\section*{Optimum Mg concentration under superlinear compensation}

\subsection*{Problem}

Five p-type layers of Al$_{0.2}$Ga$_{0.8}$N:Mg differ in their Mg concentration. They form a model system, and their readings are data of the exercise. Each Mg atom is counted as one single acceptor, so the Mg concentration equals the acceptor density $N_A$. Compensation comes from other centres, which are single donors of density $N_D$. The Hall measurement at $T=300$~K gives these hole densities $p$, converted with a Hall factor of one:

\begin{center}
\begin{tabular}{ccc}
Layer & $N_A$ (cm$^{-3}$) & $p$ (cm$^{-3}$)\\ \hline
1 & $4.0 \times 10^{18}$ & $1.16 \times 10^{17}$\\
2 & $1.0 \times 10^{19}$ & $8.2 \times 10^{16}$\\
3 & $2.0 \times 10^{19}$ & $3.1 \times 10^{16}$\\
4 & $3.0 \times 10^{19}$ & $1.42 \times 10^{16}$\\
5 & $5.0 \times 10^{19}$ & $4.0 \times 10^{15}$
\end{tabular}
\end{center}

The model uses an assumed acceptor level $E_A=0.2$~eV above the valence band edge, an assumed acceptor degeneracy $g=4$ and an assumed density-of-states mass $m_h=1.5\,m_e$, where $m_e$ is the free-electron mass. These three values are the same in all layers. Holes obey Boltzmann statistics, all donors are ionised, and free electrons are left out of the charge balance.

The donor density is to be described by
\begin{equation}
N_D=B N_A^{m}=b N_0\left(\frac{N_A}{N_0}\right)^{m},\qquad
B=b N_0^{1-m},\qquad m>1,
\label{law}
\end{equation}
with the reference density $N_0=1.0 \times 10^{19}$~cm$^{-3}$. The number $b$ has no unit, while $B$ has the unit of a density to the power $1-m$.

Find:
\begin{enumerate}
\item[(a)] the donor density in each layer;
\item[(b)] the parameters $m$, $b$ and $B$;
\item[(c)] the Mg concentration at which the net acceptor density $N_A-N_D$ is largest, its value there, and the compensation ratio $N_D/N_A$;
\item[(d)] the range of Mg concentration in which the net acceptor density is at least 0.95 of its peak, and the shift of the optimum if $b$ is larger by a fraction 0.1 at fixed $m$;
\item[(e)] the Mg concentration at which the hole density at $T$ is largest.
\end{enumerate}

\subsection*{Solution: the results}

The net acceptor density has one maximum. It lies at
\begin{equation}
N_A^{*}=(mB)^{-1/(m-1)}=N_0\,(mb)^{-1/(m-1)},
\label{opt}
\end{equation}
and there
\begin{equation}
N_{\mathrm{net}}^{*}=N_A^{*}\left(1-\frac1m\right),\qquad
\frac{N_D}{N_A}=\frac1m .
\label{peak}
\end{equation}

The hole density peaks at a lower Mg concentration $N_A^{h}=u_hN_A^{*}$. The number $u_h$ is the root between 0 and 1 of
\begin{equation}
u^{2m-1}=\kappa\left(1-u^{m-1}\right),\qquad
\kappa=\frac{K}{N_{\mathrm{net}}^{*}},
\label{hole}
\end{equation}
where $K$ is the ionisation constant of the acceptor,
\begin{equation}
K=\frac{N_v}{g}\,e^{-E_A/k_BT},\qquad
N_v=2\left(\frac{2\pi m_hk_BT}{h^2}\right)^{3/2}.
\label{K}
\end{equation}

For the five layers these formulas give:

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\ \hline
Exponent $m$ & $2.50$\\
Optimum $N_A^{*}$ for the net acceptor density & $4.01 \times 10^{19}$~cm$^{-3}$\\
Peak net acceptor density $N_{\mathrm{net}}^{*}$ & $2.41 \times 10^{19}$~cm$^{-3}$\\
Compensation ratio at $N_A^{*}$ & $0.400$\\
Optimum $N_A^{h}$ for the hole density & $4.78 \times 10^{18}$~cm$^{-3}$\\
Peak hole density & $1.18 \times 10^{17}$~cm$^{-3}$
\end{tabular}
\end{center}

All of these are results of the model with its assumed $E_A$, $g$ and $m_h$.

\subsection*{Proof of the optimum}

By \eqref{law} the net acceptor density is
\begin{equation}
N_{\mathrm{net}}(N_A)=N_A-BN_A^{m}.
\label{net}
\end{equation}
Its derivative is
\begin{equation}
\frac{dN_{\mathrm{net}}}{dN_A}=1-mBN_A^{m-1}.
\label{slope}
\end{equation}
The first term is the acceptor gained per added Mg atom, and the second is the number of donors that the same atom brings with it. Since $m>1$, the second term grows steadily from zero without bound. The derivative therefore changes sign once, from positive to negative, where
\begin{equation}
mB\,(N_A^{*})^{m-1}=1 .
\label{stat}
\end{equation}
This point is the maximum over all $N_A>0$, and solving \eqref{stat} for $N_A^{*}$ gives \eqref{opt}. Dividing \eqref{stat} by $m$ gives $B(N_A^{*})^{m-1}=1/m$. The left side is $N_D/N_A$ at the optimum, which proves the second part of \eqref{peak}. The first part follows from $N_{\mathrm{net}}=N_A(1-N_D/N_A)$.

The condition $m>1$ is needed. For $m=1$ the net density is $(1-B)N_A$, which has no isolated maximum. For $0<m<1$ the derivative \eqref{slope} goes from negative to positive, so that the stationary point is a minimum.

The net density returns to zero where $BN_A^{m-1}=1$, that is at
\begin{equation}
N_c=B^{-1/(m-1)}=m^{1/(m-1)}N_A^{*}.
\label{Nc}
\end{equation}
The layers are p-type in the model for $0<N_A<N_c$.

\subsection*{(a) Donor density from the Hall data}

Let $E_F$ be the Fermi energy, measured from the valence band edge. Then $p=N_ve^{-E_F/k_BT}$, and the density of ionised acceptors is
\begin{equation}
N_A^{-}=\frac{N_A}{1+g\,e^{(E_A-E_F)/k_BT}}=\frac{N_A}{1+p/K}.
\label{ion}
\end{equation}
The second form follows on replacing $e^{-E_F/k_BT}$ by $p/N_v$ and using \eqref{K}. Charge balance requires $p+N_D=N_A^{-}$, hence
\begin{equation}
(K+p)(p+N_D)=KN_A .
\label{neutral}
\end{equation}
Solved for the donor density, this is
\begin{equation}
N_D=\frac{KN_A}{K+p}-p .
\label{ND}
\end{equation}

At 300~K the thermal energy is $k_BT=25.9$~meV. The effective density of states is $N_v=4.61 \times 10^{19}$~cm$^{-3}$, and \eqref{K} gives
\begin{equation}
K=5.033 \times 10^{15}\ \mathrm{cm^{-3}}.
\end{equation}
For layer 2 the first term of \eqref{ND} is $5.78 \times 10^{17}$~cm$^{-3}$. Subtracting $p=8.2 \times 10^{16}$~cm$^{-3}$ leaves $N_D=4.96 \times 10^{17}$~cm$^{-3}$. The same step for all layers gives the third column below. The last column contains the values of the fit made in part (b).

\begin{center}
\begin{tabular}{ccccc}
Layer & $N_A$ (cm$^{-3}$) & $N_D$ (cm$^{-3}$) & $N_D/N_A$ & $N_D$, fit (cm$^{-3}$)\\ \hline
1 & $4.0 \times 10^{18}$ & $5.03 \times 10^{16}$ & $0.0126$ & $5.01 \times 10^{16}$\\
2 & $1.0 \times 10^{19}$ & $4.96 \times 10^{17}$ & $0.0496$ & $4.96 \times 10^{17}$\\
3 & $2.0 \times 10^{19}$ & $2.76 \times 10^{18}$ & $0.138$ & $2.81 \times 10^{18}$\\
4 & $3.0 \times 10^{19}$ & $7.84 \times 10^{18}$ & $0.261$ & $7.75 \times 10^{18}$\\
5 & $5.0 \times 10^{19}$ & $2.79 \times 10^{19}$ & $0.557$ & $2.78 \times 10^{19}$
\end{tabular}
\end{center}

The derivative of \eqref{ND} with respect to $K$ at fixed readings is $N_Ap/(K+p)^2$, which is positive. A larger assumed $K$ thus raises the donor density found in every layer, and the fit inherits this dependence.

\subsection*{(b) Fit of the power law}

With $x_i=\ln(N_{A,i}/N_0)$ and $y_i=\ln(N_{D,i}/N_0)$, equation \eqref{law} becomes the straight line $y=\ln b+mx$. Minimising the sum of $(y_i-\ln b-mx_i)^2$ with equal weights gives
\begin{equation}
m=\frac{\sum_i(x_i-\bar x)(y_i-\bar y)}{\sum_i(x_i-\bar x)^2},\qquad
\ln b=\bar y-m\bar x,
\label{fit}
\end{equation}
where a bar denotes the mean over the five layers. The means are $\bar x=0.4970$ and $\bar y=-1.760$. The numerator is $9.712$ and the denominator is $3.882$. Hence
\begin{equation}
m=2.5016,\qquad b=0.04962.
\end{equation}
In units built on the centimetre, \eqref{law} gives $B=1.46 \times 10^{-30}$~cm$^{3(m-1)}$. The largest relative deviation of the fitted from the extracted donor density is 1.7~\%. The exponent exceeds 1, so the condition for a maximum is met.

\subsection*{(c) Optimum for the net acceptor density}

The product in \eqref{opt} is $mb=0.1241$, and the exponent is $-1/(m-1)=-0.6660$. Therefore
\begin{equation}
N_A^{*}=N_0\times 4.013=4.01 \times 10^{19}\ \mathrm{cm^{-3}} .
\end{equation}
This value lies between the Mg concentrations of layers 4 and 5, so the optimum is found by interpolation. The compensation ratio there is $1/m=0.400$, which corresponds to $N_D=1.60 \times 10^{19}$~cm$^{-3}$. The peak net acceptor density is
\begin{equation}
N_{\mathrm{net}}^{*}=N_A^{*}\left(1-\frac1m\right)=2.41 \times 10^{19}\ \mathrm{cm^{-3}} .
\end{equation}
By \eqref{Nc} the net acceptor density vanishes at $N_c=7.39 \times 10^{19}$~cm$^{-3}$.

\subsection*{(d) Tolerance of the optimum}

Put $N_A=uN_A^{*}$. By \eqref{stat}, the donor density is $N_D=N_A^{*}u^m/m$. Division of \eqref{net} by the peak value gives
\begin{equation}
\frac{N_{\mathrm{net}}}{N_{\mathrm{net}}^{*}}=\frac{mu-u^{m}}{m-1}.
\label{shape}
\end{equation}
The shape of the peak depends on $m$ alone once $N_A$ is measured in units of $N_A^{*}$. Setting the right side equal to 0.95 gives the two roots $u=0.796$ and $u=1.20$. The net acceptor density is thus at least 0.95 of its peak for
\begin{equation}
3.20 \times 10^{19}\ \mathrm{cm^{-3}}\le N_A\le 4.80 \times 10^{19}\ \mathrm{cm^{-3}} .
\end{equation}
The upper limit is closer to the optimum than the lower one. The same loss is therefore reached with a smaller excess of Mg than deficit.

At fixed $m$, equation \eqref{opt} gives $N_A^{*}\propto b^{-1/(m-1)}$. If $b$ is larger by a fraction 0.1, the optimum is multiplied by
\begin{equation}
(1+0.1)^{-1/(m-1)}=0.938 ,
\end{equation}
which moves it to $3.77 \times 10^{19}$~cm$^{-3}$. By \eqref{peak} the peak net acceptor density is multiplied by the same factor, while the compensation ratio at the optimum stays at $1/m$.

\subsection*{(e) Optimum for the hole density}

For a given $N_A$ the hole density is the positive root of \eqref{neutral},
\begin{equation}
p=\frac{-(K+N_D)+\sqrt{(K+N_D)^2+4(N_A-N_D)K}}{2}.
\label{p}
\end{equation}
It is positive for $0<N_A<N_c$ and goes to zero at both ends of this interval. A maximum therefore lies inside. Differentiating \eqref{neutral} with respect to $N_A$ and setting $dp/dN_A=0$ gives
\begin{equation}
(K+p)\frac{dN_D}{dN_A}=K .
\label{hstat}
\end{equation}
Because $p>0$, the slope $dN_D/dN_A$ is below 1 at this point, whereas it equals 1 at $N_A^{*}$. The slope increases with $N_A$, so the hole density peaks at a smaller Mg concentration than the net acceptor density. The reason is visible in \eqref{hstat}: at fixed $p$, an added donor contributes one full positive charge, while by \eqref{ion} an added acceptor contributes on average the fraction $K/(K+p)$ of a negative charge.

With $u=N_A/N_A^{*}$ the slope is $dN_D/dN_A=u^{m-1}$, and \eqref{hstat} becomes
\begin{equation}
K+p=Ku^{1-m}.
\label{h1}
\end{equation}
Inserting this in \eqref{neutral} gives $p+N_D=N_Au^{m-1}=N_A^{*}u^m$. Subtracting $N_D=N_A^{*}u^m/m$ leaves
\begin{equation}
p=N_{\mathrm{net}}^{*}\,u^{m}.
\label{h2}
\end{equation}
Equating \eqref{h2} with $p=K(u^{1-m}-1)$ from \eqref{h1}, and multiplying by $u^{m-1}/N_{\mathrm{net}}^{*}$, gives \eqref{hole}. Its left side rises from 0 to 1 on the interval from 0 to 1, while its right side falls from $\kappa$ to 0. There is one root, hence one maximum of $p$.

Here $\kappa=2.09 \times 10^{-4}$, and the root is $u_h=0.1192$. It follows that
\begin{equation}
N_A^{h}=u_hN_A^{*}=4.78 \times 10^{18}\ \mathrm{cm^{-3}},
\end{equation}
and by \eqref{h2} the peak hole density is $1.18 \times 10^{17}$~cm$^{-3}$. This optimum lies between the Mg concentrations of layers 1 and 2.

At $N_A^{*}$, equation \eqref{p} gives $p=7.55 \times 10^{15}$~cm$^{-3}$. The peak hole density is larger than this by a factor of 15.6, although by \eqref{shape} the net acceptor density at $N_A^{h}$ is 0.195 of its peak value. The two targets call for different Mg concentrations: $N_A^{*}$ for the largest net acceptor density and $N_A^{h}$ for the largest hole density at 300~K.

The hole density passes its maximum and falls steeply while the net acceptor density is still rising towards its own. Both are plotted against the Mg concentration, each divided by its peak value, for $T=300$~K, $E_A=0.2$~eV, $g=4$, $m_h=1.5\,m_e$ and the fitted $m=2.50$ and $b=0.0496$. The points are the Hall readings of the five layers, divided by the peak hole density of the model.

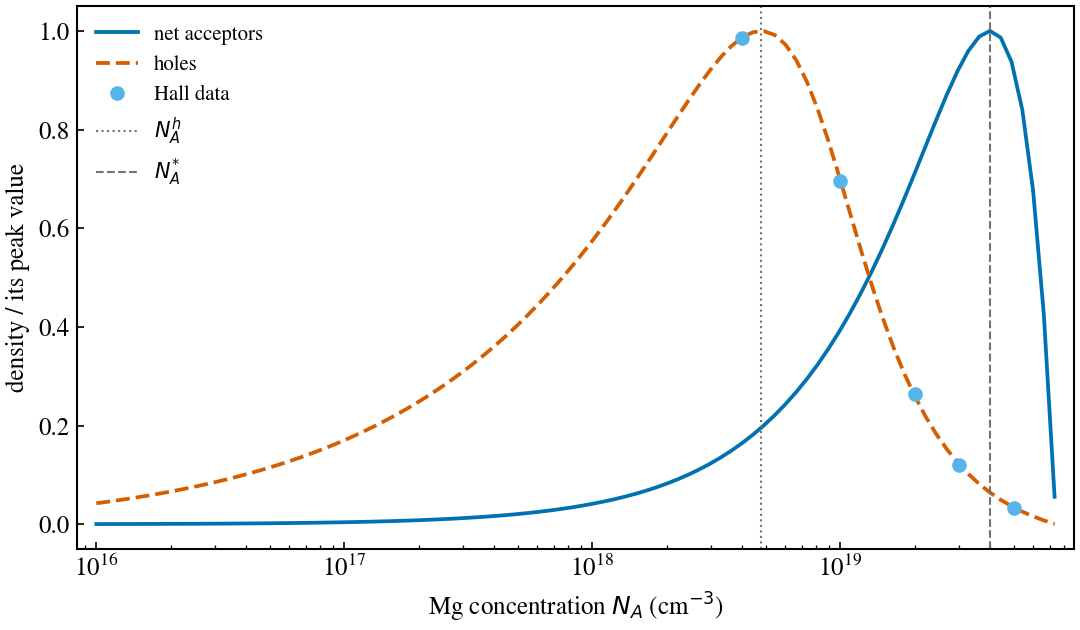

The separation shrinks with rising temperature if $m$, $b$ and the acceptor parameters stay fixed. By \eqref{K}, $K$ increases with $T$, and so does $\kappa$. Writing \eqref{hole} as $\kappa=u^{2m-1}/(1-u^{m-1})$ shows that $\kappa$ and $u_h$ increase together, with $u_h\to1$ for $\kappa\to\infty$. The hole optimum then moves towards $N_A^{*}$ from below.